Dear Marta,

An ion at the centre of a radially graded dielectric has a Born energy that follows from one integral over $1/\varepsilon(r)$. I derive it here, read an effective radius from it, and apply it to Mg²⁺ with a two-step permittivity profile.

## Premises and conventions

I use SI units, and $\varepsilon$ is the relative permittivity.

1. The medium is linear, isotropic, local and unbounded. Its permittivity depends only on the distance $r$ from the ion's centre and stays the same while the ion is charged.
2. There is a cavity: $\varepsilon=1$ for $r<a$. Outside it $1<\varepsilon(r)\le\varepsilon_b$, and $\varepsilon\to\varepsilon_b$ far away.
3. The ion's charge $q$ sits uniformly on a thin sphere of radius $c<a$ about the centre. There is no other free charge.
4. Charging is reversible at constant temperature and pressure, so its electrical work is a Gibbs energy change. $\Delta G$ denotes the charging work in the medium minus the charging work in vacuum.

## Step 1: the field

The electrostatic problem has one solution for given free charge and a potential that vanishes at infinity. It is therefore enough to find a field that meets all the equations. Take a radial displacement field that is zero for $r<c$. Gauss's law on a sphere of radius $r>c$ gives $4\pi r^2D=q$, hence

$$D(r)=\frac{q}{4\pi r^2},\qquad E(r)=\frac{q}{4\pi\varepsilon_0\,\varepsilon(r)\,r^2}. \tag{1}$$

This $E$ is radial and depends on $r$ alone, so it is minus the gradient of a potential and has no curl. Where $\varepsilon$ jumps, the normal component of $D$ is continuous and the tangential component of $E$ is zero on both sides. All conditions are met, and (1) is the solution. The profile $\varepsilon(r)$ enters $E$ but not $D$.

## Step 2: the charging work

Let the charge be $\lambda q$, with $\lambda$ rising from 0 to 1. By linearity the potential on the charged sphere is

$$\phi_\lambda(c)=\lambda\int_c^\infty\frac{q}{4\pi\varepsilon_0\,\varepsilon(r)\,r^2}\,dr .$$

Bringing in the next portion $q\,d\lambda$ from infinity costs $\phi_\lambda(c)\,q\,d\lambda$. Since $\int_0^1\lambda\,d\lambda=1/2$, the total is

$$W=\frac{q^2}{8\pi\varepsilon_0}\int_c^\infty\frac{1}{\varepsilon(r)}\frac{dr}{r^2}. \tag{2}$$

## Step 3: subtracting vacuum

The vacuum work is (2) with $\varepsilon=1$ everywhere. The difference is

$$\Delta G=-\frac{q^2}{8\pi\varepsilon_0}\int_0^\infty\left(1-\frac{1}{\varepsilon(r)}\right)\frac{dr}{r^2}. \tag{3}$$

The lower limit may be written as 0 because the bracket vanishes throughout the cavity. For the same reason $c$ has dropped out, and a point charge, the limit $c\to0$, gives the same $\Delta G$. The integral converges at large $r$ because the bracket is less than 1.

If $\varepsilon=\varepsilon_b$ everywhere outside the cavity, (3) becomes Born's formula,

$$\Delta G=-\frac{q^2}{8\pi\varepsilon_0a}\left(1-\frac1{\varepsilon_b}\right).$$

## Step 4: the effective radius

Define $R$ as the cavity radius that gives the same $\Delta G$ in Born's formula with the uniform permittivity $\varepsilon_b$. Equating that formula to (3) gives

$$\frac1R=\int_a^\infty f(r)\,\frac{dr}{r^2},\qquad f=\frac{1-1/\varepsilon}{1-1/\varepsilon_b}. \tag{4}$$

The weight $f$ is linear in $1/\varepsilon$. To compare it with a weight linear in $\varepsilon$, write

$$\varepsilon(r)=1+(\varepsilon_b-1)\,g(r),$$

where $g$ is 0 in the cavity and tends to 1 far away. Substitution in (4) gives

$$f=\frac{\varepsilon_b\,g}{1+(\varepsilon_b-1)g},\qquad f-g=\frac{(\varepsilon_b-1)\,g(1-g)}{1+(\varepsilon_b-1)g}. \tag{5}$$

The difference is positive wherever $0<g<1$. Let $R_\varepsilon$ be the radius obtained by putting $g$ in place of $f$ in (4). Then $R<R_\varepsilon$ for every profile that takes intermediate values over some range of $r$. Weighting by $\varepsilon$ instead of $1/\varepsilon$ makes the ion too large.

## Step 5: where the radius lies

Now let $g$ be non-decreasing, and let $r_m>a$ be the midpoint of the permittivity profile: $g<1/2$ for $r<r_m$ and $g\ge1/2$ for $r>r_m$. Since $1/r_m=\int_{r_m}^\infty dr/r^2$, equation (4) gives

$$\frac1R-\frac1{r_m}=\int_a^{r_m}f\,\frac{dr}{r^2}-\int_{r_m}^\infty(1-f)\,\frac{dr}{r^2}. \tag{6}$$

The first integral is positive, because $g>0$ outside the cavity. With the shape $g$ held fixed it does not decrease as $\varepsilon_b$ grows, because

$$\frac{\partial f}{\partial\varepsilon_b}=\frac{g(1-g)}{[1+(\varepsilon_b-1)g]^2}\ge0 .$$

In the second integral,

$$1-f=\frac{1-g}{1+(\varepsilon_b-1)g}$$

falls as $g$ rises. Its value at $g=1/2$ is $1/(\varepsilon_b+1)$, so the second integral is at most $1/[(\varepsilon_b+1)r_m]$. This bound tends to zero as $\varepsilon_b$ grows, while the first integral stays above a positive value. For a given shape there is therefore a bulk permittivity beyond which $R<r_m$: the effective radius lies inside the midpoint.

A smooth profile shows how far inside. Take $g=1-a/r$ for $r>a$, whose midpoint is $r_m=2a$. With $v=1-a/r$ we have $dr/r^2=dv/a$, and

$$\frac aR=\int_0^1\frac{\varepsilon_b v}{1+(\varepsilon_b-1)v}\,dv=\frac{\varepsilon_b}{\varepsilon_b-1}\left[1-\frac{\ln\varepsilon_b}{\varepsilon_b-1}\right].$$

As $\varepsilon_b\to\infty$ the right side tends to 1, and $R$ moves to the cavity edge $a$. As $\varepsilon_b\to1$ it tends to $1/2$, and $R$ moves to the midpoint $2a$.

## Step 6: two steps

Let $\varepsilon=\varepsilon_1$ for $a<r<b$ and $\varepsilon=\varepsilon_2$ for $r>b$, with $1<\varepsilon_1<\varepsilon_2$. Here $\varepsilon_b=\varepsilon_2$. The two pieces of (3) integrate to

$$\Delta G=-\frac{q^2}{8\pi\varepsilon_0}\left[\left(1-\frac1{\varepsilon_1}\right)\left(\frac1a-\frac1b\right)+\left(1-\frac1{\varepsilon_2}\right)\frac1b\right]. \tag{7}$$

Dividing the square bracket by $1-1/\varepsilon_2$ gives the effective radius,

$$\frac1R=\frac{f_1}{a}+\frac{1-f_1}{b},\qquad f_1=\frac{1-1/\varepsilon_1}{1-1/\varepsilon_2}. \tag{8}$$

Because $0<f_1<1$, $1/R$ is a weighted mean of $1/a$ and $1/b$, and $a<R<b$. The weights are the shares of the two steps in the total change of $1/\varepsilon$. For $R_\varepsilon$ the weight $f_1$ is replaced by $g_1=(\varepsilon_1-1)/(\varepsilon_2-1)$, the share of the first step in the total change of $\varepsilon$.

## Mg²⁺ with a first shell

Set $q=2e$, $\varepsilon_1=$ 5 in the first shell and $\varepsilon_2=$ 78 beyond it. For the model I assume a cavity radius $a=$ 1.5 Å and an outer shell radius $b=$ 3.5 Å. The midpoint permittivity, 39.5, lies between $\varepsilon_1$ and $\varepsilon_2$, so the profile crosses it at $r_m=b$.

The prefactor $q^2/(8\pi\varepsilon_0)$ is 28.8 eV Å. The two terms of (7) are then:

| Region | Contribution to $\Delta G$ (eV) |
|---|---|
| First shell, $a<r<b$ | −8.78 |
| Beyond the shell, $r>b$ | −8.12 |
| Sum | −16.9 |

Per mole of ions the sum is −1630 kJ/mol.

The first step carries the weight $f_1=$ 0.810 in $1/\varepsilon$, but only $g_1=$ 0.0519 in $\varepsilon$. Equation (8) gives $R=$ 1.68 Å, inside the midpoint and closer to the cavity edge than to the outer edge of the shell. Weighting by $\varepsilon$ would give $R_\varepsilon=$ 3.27 Å, and Born's formula with that radius would give −8.69 eV, just over half the model's $\Delta G$ in magnitude.

The first-shell permittivity $\varepsilon_1$ is varied in the plot from 1 to the bulk value, with $a=$ 1.5 Å, $b=$ 3.5 Å and $\varepsilon_2=$ 78 held fixed. Both radii fall from $b$ to $a$, but $R$ makes most of its descent at small $\varepsilon_1$, while $R_\varepsilon$ stays close to $b$ there and falls mainly at large $\varepsilon_1$.

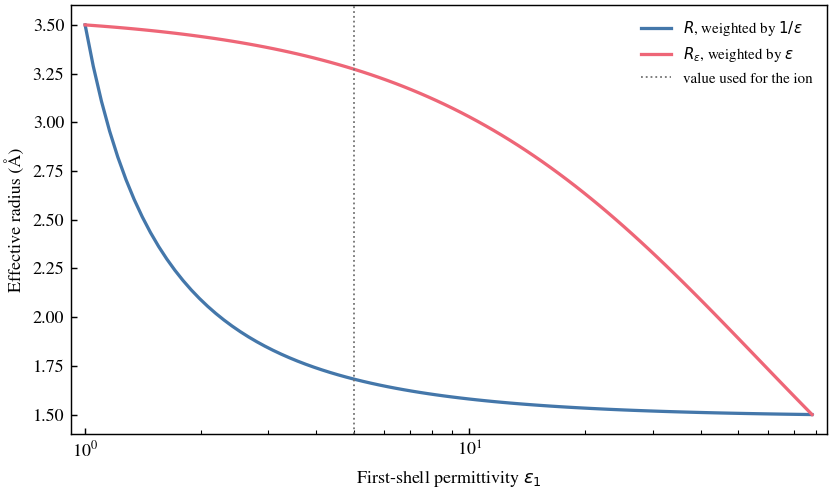

Yours,
Henrik